# How hot can a NOR flash column run before its idle cells spoil the read?

A NOR column connects all its cells in parallel to one bit line. The sense circuit therefore receives the current of the selected cell plus the leakage of every other cell. This guide derives the highest temperature at which that leakage stays within a set fraction of the read current, and then turns the result into a limit on column length. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

Temperatures $T$ are absolute, $q>0$ is the elementary charge and $k$ is Boltzmann's constant. Voltages are measured from the common source, which is at ground. The cells are n-channel transistors.

1. One cell is selected. The other $N$ cells are unselected and have grounded gates, so the column contains $N+1$ cells.
2. All cells see the same drain voltage, the one used for the read. Voltage drops along the lines are set to zero.
3. Each unselected cell has threshold $V_T>0$. At gate voltage $V_G=V_T$ it carries the current $I_0>0$.
4. For $0\le V_G\le V_T$ the logarithm of the cell current rises linearly with gate voltage:
$$\frac{d\ln I}{dV_G}=\frac{q}{nkT},\qquad n>0.$$
5. Leakage through junctions and oxides is set to zero.
6. The selected cell alone carries the read current $I_r>0$. The total leakage $I_{\rm leak}$ is acceptable when $I_{\rm leak}\le fI_r$, with a chosen fraction $f>0$.
7. $V_T$, $I_0$, $n$ and $I_r$ are the values at the temperature $T$ being examined.

## Step 1: the current of one idle cell

**Predict.** The current is known at $V_G=V_T$, and its logarithmic slope is known below that point. How do you reach $V_G=0$?

Integrate the slope from $0$ to $V_T$. It does not depend on $V_G$, so

$$\ln I_0-\ln I(0)=\int_0^{V_T}\frac{q}{nkT}\,dV_G=\frac{qV_T}{nkT}.$$

Solving for the current at grounded gate gives

$$I(0)=I_0\exp\!\left(-\frac{qV_T}{nkT}\right).$$

The minus sign expresses that a higher threshold places the grounded gate further below turn-on.

## Step 2: the current of all idle cells

The cells are in parallel, so Kirchhoff's current law adds their currents. With $N$ equal terms,

$$I_{\rm leak}=NI_0\exp\!\left(-\frac{qV_T}{nkT}\right).$$

**Predict.** Hold $V_T$, $I_0$ and $n$ fixed. Does heating raise or lower this sum, and does the sum have an upper bound?

Differentiate:

$$\frac{dI_{\rm leak}}{dT}=I_{\rm leak}\,\frac{qV_T}{nkT^2}>0.$$

Heating raises the leakage. The exponential is below 1 at every finite temperature and tends to 1 as $T\to\infty$, so the leakage stays below $NI_0$ and approaches it. This bound decides below whether a ceiling exists.

## Step 3: from the leakage criterion to a temperature

Insert the sum into premise 6:

$$NI_0\exp\!\left(-\frac{qV_T}{nkT}\right)\le fI_r.$$

Divide by the positive quantity $NI_0$ and take the logarithm. The logarithm is an increasing function, so the direction of the inequality is kept:

$$-\frac{qV_T}{nkT}\le\ln\frac{fI_r}{NI_0}.$$

Multiply by $-1$, which reverses the inequality and inverts the ratio inside the logarithm:

$$\frac{qV_T}{nkT}\ge L,\qquad L\equiv\ln\frac{NI_0}{fI_r}.$$

**Predict.** You now want to isolate $T$. Which sign must you know first?

Multiplication by $T>0$ is harmless, but division by $L$ keeps the direction only if $L>0$. There are two cases.

- **If $NI_0>fI_r$**, then $L>0$, and the criterion becomes
$$\boxed{\,T\le T_c=\frac{qV_T}{nk\,\ln\!\left[NI_0/(fI_r)\right]}\,}$$
- **If $NI_0\le fI_r$**, then $L\le0$. The left side $qV_T/(nkT)$ is positive, so the criterion holds at every temperature at which the premises hold. This agrees with Step 2: the leakage stays below $NI_0$, which is already within the allowance.

Each operation can be reversed. For $NI_0>fI_r$ the boxed condition is therefore both necessary and sufficient for acceptable leakage.

## Step 4: the same condition as a limit on length

**Predict.** Suppose the temperature is prescribed instead. What is the largest permitted $N$?

Return to the first inequality of Step 3 and divide by the leakage of one cell:

$$N\le\frac{fI_r}{I_0}\exp\!\left(\frac{qV_T}{nkT}\right).$$

$N$ is an integer, so the largest value is the right side rounded down. The selected cell adds one more, and the longest column has

$$M_{\max}=1+\left\lfloor\frac{fI_r}{I_0}\exp\!\left(\frac{qV_T}{nkT}\right)\right\rfloor$$

cells.

**Predict.** Does doubling $N$ halve the ceiling $T_c$?

Write the ceiling as a reciprocal:

$$\frac1{T_c}=\frac{nk}{qV_T}\ln\frac{NI_0}{fI_r}.$$

Replacing $N$ by $2N$ adds $\ln2$ to the logarithm. With the other parameters fixed,

$$\frac1{T_c(2N)}-\frac1{T_c(N)}=\frac{nk\ln2}{qV_T}.$$

Each doubling adds the same amount to $1/T_c$. The ceiling is halved by a doubling if that amount equals $1/T_c(N)$, which requires $L=\ln2$.

## Step 5: a threshold that moves with temperature

By premise 7, $V_T$ in the box belongs to the temperature being tested. If the threshold depends on temperature, $T$ appears on both sides of the condition.

Take a linear model with $\kappa>0$,

$$V_T(T)=V_0-\kappa(T-T_0),$$

and keep $I_0$, $n$ and $I_r$ constant, with $L>0$.

**Predict.** Is iteration needed to find the ceiling?

No. Multiply $qV_T(T)/(nkT)\ge L$ by $nkT$:

$$q\left[V_0-\kappa(T-T_0)\right]\ge nkLT.$$

This is linear in $T$. Collecting the terms in $T$ and dividing by the positive factor $nkL+q\kappa$ gives

$$T\le T_\kappa=\frac{q(V_0+\kappa T_0)}{nkL+q\kappa}.$$

To interpret it, let $T_{c0}=qV_0/(nkL)$ be the ceiling for a threshold fixed at $V_0$. Substituting $qV_0=nkL\,T_{c0}$ yields

$$T_\kappa=\frac{nkL\,T_{c0}+q\kappa\,T_0}{nkL+q\kappa}.$$

This is a weighted mean of $T_{c0}$ and $T_0$ with positive weights. If $T_{c0}>T_0$, the falling threshold therefore pulls the ceiling down from $T_{c0}$ towards $T_0$. At the ceiling itself $V_T(T_\kappa)=nkLT_\kappa/q>0$, so premise 3 is still met there.

## Step 6: unequal thresholds

Now let cell $i$ have its own threshold $V_i>0$ at temperature $T$, with common $I_0$ and $n$, and again $L>0$. Let $V_{\min}$ be the lowest threshold and $\bar V$ the mean.

**Predict.** Which of the two, placed in the boxed formula, guarantees an acceptable read?

The lowest one. Each cell leaks at most as much as a cell with threshold $V_{\min}$, so

$$T\le\frac{qV_{\min}}{nkL}\quad\text{is sufficient.}$$

For the mean, set $u_i=qV_i/(nkT)$ and let $\bar u$ be the average of the $u_i$. The inequality $e^y\ge1+y$ with $y=\bar u-u_i$ gives

$$e^{-u_i}=e^{-\bar u}e^{\bar u-u_i}\ge e^{-\bar u}(1+\bar u-u_i).$$

Sum over the $N$ cells. The deviations $\bar u-u_i$ add to zero, so

$$\sum_{i=1}^N e^{-u_i}\ge Ne^{-\bar u}.$$

The true leakage is at least that of $N$ cells at the mean threshold. Hence

$$T\le\frac{q\bar V}{nkL}\quad\text{is necessary.}$$

A column that passes the test with $\bar V$ can still fail, whereas one that passes with $V_{\min}$ meets the criterion.

## Numerical illustration: a short column

Consider a model column of 32 cells with threshold 0.6 V. One cell is selected, so $N=$ 31. The remaining parameters are assumed:

- slope factor $n=$ 2
- current at threshold $I_0=$ 10⁻⁶ A
- read current $I_r=$ 10⁻⁵ A
- allowed leakage fraction $f=$ 0.001

**Predict.** Which check comes before the boxed formula?

Check that a ceiling exists. The bound on the leakage is $NI_0=$ 3.10 × 10⁻⁵ A and the allowance is $fI_r=$ 1.00 × 10⁻⁸ A. The bound exceeds the allowance, so $L>0$. Its value is $L=$ 8.04.

**The ceiling.** Let 0.6 V be the threshold at the ceiling temperature. The boxed formula gives

$T_c=$ 433 K.

At this temperature one idle cell leaks 3.23 × 10⁻¹⁰ A, and the 31 idle cells together leak 1.00 × 10⁻⁸ A, which equals the allowance.

**The length.** Suppose the column must work at 450 K and the threshold there is 0.6 V, with the other parameters unchanged. Step 4 then permits 22 idle cells, or 23 cells in all. The column of 32 cells is too long for that temperature.

**The moving threshold.** Suppose instead that 0.6 V is the threshold at $T_0=$ 300 K and that it falls at an assumed rate $\kappa=$ 0.001 V/K. Step 5 gives

$T_\kappa=$ 377 K,

where the threshold has fallen to 0.523 V. In this model the ceiling drops by 55.8 K because the threshold is specified at $T_0$ instead of at the ceiling.

The number of cells in the column, $N+1$, is varied in the plot of both ceilings, with $n=$ 2, $I_0=$ 10⁻⁶ A, $I_r=$ 10⁻⁵ A and $f=$ 0.001 held fixed. For $T_c$ the threshold is 0.6 V at every ceiling; for $T_\kappa$ it is 0.6 V at $T_0=$ 300 K and falls at $\kappa=$ 0.001 V/K. Both ceilings fall and draw together as the column grows, and $T_c$ stays above the prescribed 450 K only up to 23 cells.

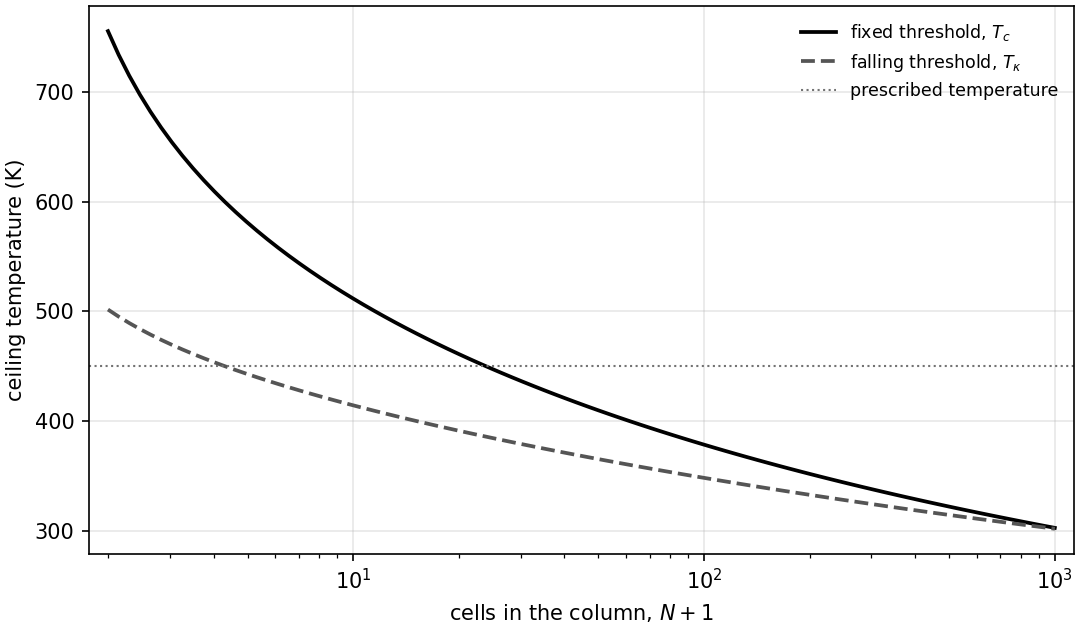

